# Appendix: Stability limit of bonding-alignment feedback with a five-pair metrology delay

## A.1 Model

Wafer pairs $n=0,1,2,\dots$ are bonded one after another. The model keeps one component of the overlay error, the translation $e(n)$ of the upper wafer relative to the lower one along one axis. The bonder adds a constant offset $w\neq0$. A commanded correction $c(n)$ moves the upper wafer by $g\,c(n)$, where the constant $g$ is the ratio of delivered to commanded displacement:

$$e(n)=w+g\,c(n). \tag{A1}$$

The actuator is linear and has no travel limit, and the measurement is free of noise and bias. While pair $n$ is being measured, $d$ further pairs are bonded, so its result first acts on pair $n+d+1$. An integral controller with constant gain $L$ sets

$$c(n+1)=c(n)-L\,e(n-d). \tag{A2}$$

The run starts with $c(0)=0$, and we put $e(n)=0$ for $n<0$ because no earlier measurement exists. Multiplying (A2) by $g$ and using (A1) gives, for $n\ge0$,

$$e(n+1)=e(n)-K\,e(n-d),\qquad K=Lg,\qquad e(0)=w. \tag{A3}$$

The bonding model has $d=5$. Its state consists of the six numbers $e(n),\dots,e(n-5)$, and its six modes follow from the trial solution $e(n)\propto z^n$:

$$P(z)=z^6-z^5+K=0. \tag{A4}$$

## A.2 Response in closed form

Multiply (A3) by $x^{n+1}$ and sum over $n\ge0$. The generating function of the error is then

$$\sum_{n\ge0}e(n)\,x^n=\frac{w}{1-x+Kx^6}=w\sum_{j\ge0}\frac{(-K)^j x^{6j}}{(1-x)^{j+1}}. \tag{A5}$$

The binomial series gives the coefficient of $x^n$:

$$e(n)=w\sum_{j=0}^{\lfloor n/6\rfloor}(-K)^j\binom{n-5j}{j}. \tag{A6}$$

Pairs 0 to 5 carry the full offset. Each of the next six pairs receives a further correction $-Kw$, because the controller is still reading uncorrected pairs. Thus $e(6)=w(1-K)$ and $e(11)=w(1-6K)$, followed by $e(12)=w(1-7K+K^2)$.

With $x=1/z$, the generating function becomes $wz^6/P(z)$, and $e(n)$ is the sum of the residues of $wz^{n+5}/P(z)$. Since $P'(z)=z^4(6z-5)$, the roots $z_k$ are simple unless $K=0$ or $K=5^5/6^6$. For simple roots,

$$e(n)=w\sum_{k=1}^{6}\frac{z_k^{\,n+1}}{6z_k-5}. \tag{A7}$$

For $K\neq0$ no root vanishes, so the numerator $wz^6$ cancels no pole. Every distinct root therefore contributes $z_k^n$ times a nonzero polynomial in $n$, which is a constant for a simple root. By the stability theorem for linear recurrences with constant coefficients, this sum tends to zero if and only if all $|z_k|<1$. When that condition holds, the error decays from any other starting history as well.

## A.3 The stable range of the six modes

For $K\le0$ we have $P(1)=K\le0$, while $P(z)\to+\infty$ for large real $z$. There is then a real root $z\ge1$, and the error does not converge to zero; at $K=0$ it stays at $w$.

For small positive $K$, five roots lie near the origin and the sixth is $z=1-K+O(K^2)$, so all six are inside the unit circle. The roots depend continuously on $K$, and stability persists until one reaches the circle. Complex roots come in conjugate pairs and $z=1$ is not a root for $K>0$, so it suffices to put $z=e^{i\theta}$ with $0<\theta\le\pi$. Equation (A4) becomes

$$K=z^5(1-z)=2\sin\frac{\theta}{2}\,\exp\!\left[i\left(\frac{11\theta}{2}-\frac{\pi}{2}\right)\right]. \tag{A8}$$

The right side is real and positive when its phase is a multiple of $2\pi$. This gives three crossing angles $\theta_m$ and three gains $\kappa_m$:

$$\theta_m=\frac{(4m+1)\pi}{11},\qquad \kappa_m=2\sin\frac{(4m+1)\pi}{22},\qquad m=0,1,2. \tag{A9}$$

Their values are $\kappa_0=$ 0.2846, $\kappa_1=$ 1.310 and $\kappa_2=$ 1.919.

The direction of each crossing follows from the logarithmic derivative of $K=z^5(1-z)$ on the circle:

$$\frac{\mathrm d\ln K}{\mathrm d\ln z}=5-\frac{z}{1-z}=\frac{11}{2}-\frac{i}{2}\cot\frac{\theta}{2}. \tag{A10}$$

Its real part is positive, and so is the real part of its reciprocal, which equals $\mathrm d\ln|z|/\mathrm d\ln K$. Every crossing is therefore outward as $K$ increases. Two roots lie outside the circle for $\kappa_0<K<\kappa_1$, four for $\kappa_1<K<\kappa_2$, and all six for $K>\kappa_2$. No root returns, so the five-pair loop converges if and only if

$$0<Lg<K_c,\qquad K_c=\kappa_0=2\sin\frac{\pi}{22}. \tag{A11}$$

The mode that crosses first can be followed away from the circle. Put $z=re^{i\theta}$ with $0<\theta<\pi/6$. The imaginary part of (A4) fixes $r$, and the real part then fixes $K$:

$$r=\frac{\sin5\theta}{\sin6\theta},\qquad K=\frac{\sin^5 5\theta\,\sin\theta}{\sin^6 6\theta}. \tag{A12}$$

The envelope of this mode changes by the factor $r$ per wafer pair, and its period is $2\pi/\theta$ pairs. Setting $r=1$ gives $5\theta+6\theta=\pi$ and reproduces $K_c$.

At $K=K_c$ the other four roots are inside the circle and their contributions decay. The two remaining terms of (A7) form a sustained oscillation with a period of 22 pairs:

$$e(n)-A\cos\!\left[\frac{(n+1)\pi}{11}-\varphi\right]\to0,\qquad A=\frac{2w}{\sqrt{61-60\cos(\pi/11)}}, \tag{A13}$$

where $\varphi=\arg(6e^{i\pi/11}-5)$.

## A.4 Numerical example

Take an assumed offset $w=$ 100 nm and an assumed actuator gain ratio $g=$ 1.2. The limiting controller gain of this model is $L_c=K_c/g=$ 0.237. The table lists three chosen gains together with $L_c$. The errors come from (A6), and $r$ and the period come from solving (A12) for $\theta$.

| Quantity | Low gain | Medium gain | Limit | High gain |
|---|---|---|---|---|
| $L$ | 0.1 | 0.2 | 0.237 | 0.3 |
| $K=Lg$ | 0.120 | 0.240 | 0.285 | 0.360 |
| $r$ | 0.896 | 0.978 | 1 | 1.031 |
| Period (pairs) | 33.0 | 23.2 | 22 | 20.7 |
| $e(6)$ (nm) | 88 | 76 | 71.5 | 64 |
| $e(12)$ (nm) | 17.4 | −62.2 | −91.1 | −139 |
| $e(24)$ (nm) | −11.5 | 52.4 | 103 | 205 |
| $e(48)$ (nm) | −0.155 | 35.6 | 104 | 158 |
| $e(96)$ (nm) | −3.99 × 10⁻⁴ | 13.8 | 16.2 | −1900 |

The low and medium gains satisfy (A11). The medium gain makes the larger first correction, but its oscillating mode decays more slowly: the envelope halves in 31.4 pairs, against 6.29 pairs at the low gain. The medium setting remains stable for $0<g<K_c/L=$ 1.42.

At the limit, the oscillation has amplitude $A=$ 108 nm, which exceeds the uncorrected offset. At the high gain the envelope doubles every 22.6 pairs.

The overlay error $e(n)$ from (A6) is plotted against the pair number for the four gains of the table, with $d=5$, $w=$ 100 nm and $g=$ 1.2; the curves join the values at integer $n$. All four stay at the full offset through pair 5, then fall and overshoot zero. The oscillation that follows decays at the low and medium gains, persists at $L_c=$ 0.237 and grows at the high gain.

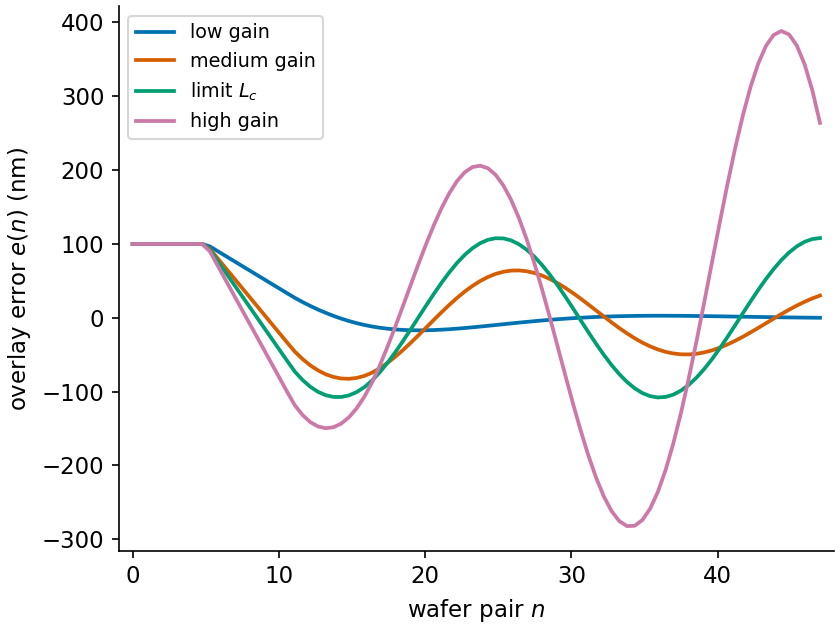

## A.5 Comparison with the general statement

For any integer $d\ge0$ the characteristic equation is $K=z^d(1-z)$, and the generating function is $w/(1-x+Kx^{d+1})$. The arguments for $K\le0$ and for small positive $K$ carry over, with $d$ roots near the origin. The phase in (A8) becomes $(d+\tfrac12)\theta-\tfrac{\pi}{2}$, and the real part in (A10) becomes $d+\tfrac12>0$. All crossings are again outward, and they occur at $\theta_m=(4m+1)\pi/(2d+1)\le\pi$ with $K=2\sin(\theta_m/2)$. The smallest gain belongs to $m=0$. Under the premises of Section A.1, the overlay error therefore converges to zero if and only if

$$\boxed{\,0<Lg<K_c(d)=2\sin\frac{\pi}{2(2d+1)}\,} \tag{A14}$$

At the limit the period is $4d+2$ pairs. For $d=5$ these expressions give (A11) and the period of (A13).

The three shortest delays can be checked by elementary algebra:

- For $d=0$ the single root is $z=1-K$, which reaches $-1$ at $K=2$.
- For $d=1$ the roots are $z=\tfrac12\left(1\pm\sqrt{1-4K}\right)$. They lie between 0 and 1 for $0<K\le\tfrac14$ and have $|z|^2=K$ for $K>\tfrac14$, so the limit is $K=1$.
- For $d=2$ a conjugate pair on the circle requires $z^3-z^2+K=(z^2-2z\cos\theta+1)(z+K)$. Matching coefficients gives $K(K+1)=1$, so the limit is $K=(\sqrt5-1)/2=2\sin(\pi/10)$.

| $d$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|---|
| $K_c(d)$ | 2 | 1 | 0.618 | 0.445 | 0.347 | 0.285 | 0.241 |
| Period at the limit (pairs) | 2 | 6 | 10 | 14 | 18 | 22 | 26 |

Because $\sin u<u$ for $u>0$, the limit lies below $\pi/(2d+1)$, and the ratio of the two tends to 1 as $d\to\infty$. At $d=5$ this bound exceeds $K_c$ by 0.34%. The five-pair delay narrows the stable gain range by a factor of 7.03 relative to $d=0$.

For a fixed loop gain $0<Lg<2$, inverting (A14) gives the admissible delay:

$$d<\frac{\pi}{4\arcsin(Lg/2)}-\frac12. \tag{A15}$$

The medium gain of the example thus tolerates a delay of up to 6 pairs. The high gain converges if the delay is cut from five pairs to 3 or fewer.